How does the apparent barrier of a gated InSe channel on SiO₂ with In contacts respond when I change the oxide, the traps, the contact barrier or the temperature, one at a time?

I model a long n-type two-dimensional channel with a parabolic band and neglect its mobile charge. Energies count from the source Fermi level. At the contact the conduction band edge is pinned at the true barrier Φ_B; it runs monotonically to its channel value, which the drain does not affect. Interface traps of constant density D_it per area and energy equilibrate with the source. Per area, C_ox = ε_rε₀/t for oxide thickness t, and C_it = e²D_it, with e > 0. These parameters are independent of temperature. The band is flat at gate voltage V_G = V_FB, where I take the starting device's interface to be neutral.

Let ψ be the channel potential relative to that state. Charge balance, C_ox(V_G − V_FB − ψ) = C_itψ, gives ψ = (V_G − V_FB)/m, with m = 1 + r and r = C_it/C_ox. Below flat band the band maximum lies in the channel, at

Φ = Φ_B − eψ = Φ_B + e(V_FB − V_G)/m.  (1)

The number of transverse modes at energy E grows as √(E − Φ). With Φ ≫ kT, full transmission above Φ, none below, and no return flow from the drain, integration over E > Φ gives the current

I ∝ ∫ √(E − Φ) exp(−E/kT) dE ∝ T^(3/2) exp(−Φ/kT).  (2)

Thus Φ is the apparent barrier, minus the slope of ln(I/T^(3/2)) against 1/kT. Above flat band the maximum stays at the contact, and tunnelling into the lowered channel opens. Line (1) therefore ends at (V_FB, Φ_B); I read the true barrier at this first bend.

I assume ε_r = 4, t = 100 nm, D_it = 10¹² cm⁻² eV⁻¹ and Φ_B = 200 meV, so all results are the model's. I work at 300 K and hold V_G fixed, 1 V below the starting V_FB. Then m = 5.52 and Φ = 381 meV.

1. I halve the oxide thickness. The stronger gate lifts the band further, so I expect a higher barrier and less current. The neutral flat-band state carries no oxide field, so the bend stays put. The excess Φ − Φ_B grows by (1 + r)/(1 + r/2) = 1.69, less than twofold. Φ rises by 126 meV, and the current falls by a factor of 128.

2. I double D_it, keeping the interface neutral at flat band. More traps screen the gate, so I expect a lower barrier and the same bend. The excess is multiplied by (1 + r)/(1 + 2r) = 0.550, more than one half. Φ falls by 81.5 meV, and the current rises by a factor of 23.4.

3. I raise Φ_B by Δ = 50 meV. The channel's charge balance is untouched, so I expect the same line, ending earlier. Flat band now requires ψ = −Δ/e, so V_FB falls by mΔ/e = 0.276 V. My gate voltage remains below flat band, and the two changes cancel in (1): Φ and the current are unchanged, while the bend lies Δ higher.

4. I warm the device to T′ = 350 K. Equation (1) contains no temperature, so line and bend stay, but more electrons clear the barrier. By (2), the current rises by (T′/T)^(3/2) exp[(Φ/k)(1/T − 1/T′)] = 10.3.

The three changes that alter my current leave the bend in place, while changing the true barrier moves the bend and leaves my current unchanged.

Changes 1 to 3 act on line (1) as the plot shows: it gives the band maximum against gate voltage, which is the apparent barrier Φ below flat band and stays at the contact's true barrier above it, where tunnelling opens. Halving the oxide steepens the line and doubling D_it flattens it, but both bend at the starting V_FB and Φ_B = 200 meV. Raising Φ_B by 50 meV keeps the starting line and ends it 0.276 V earlier, so Φ at my gate voltage is still 381 meV.

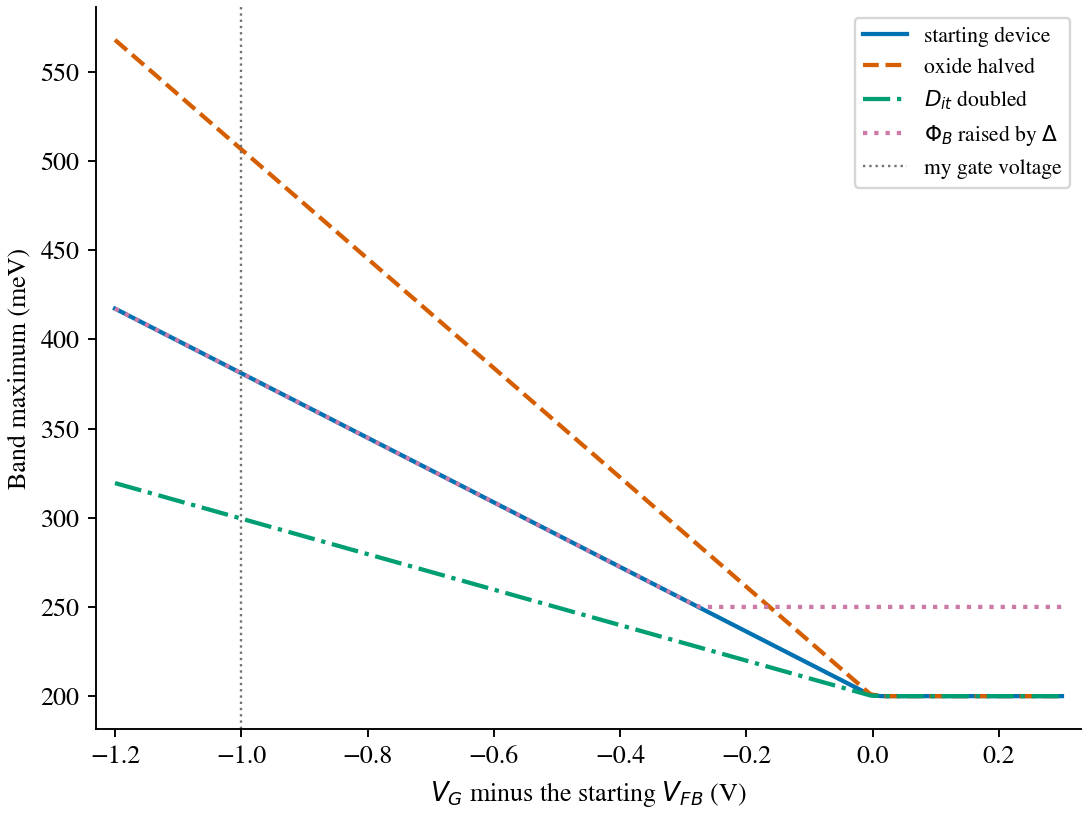

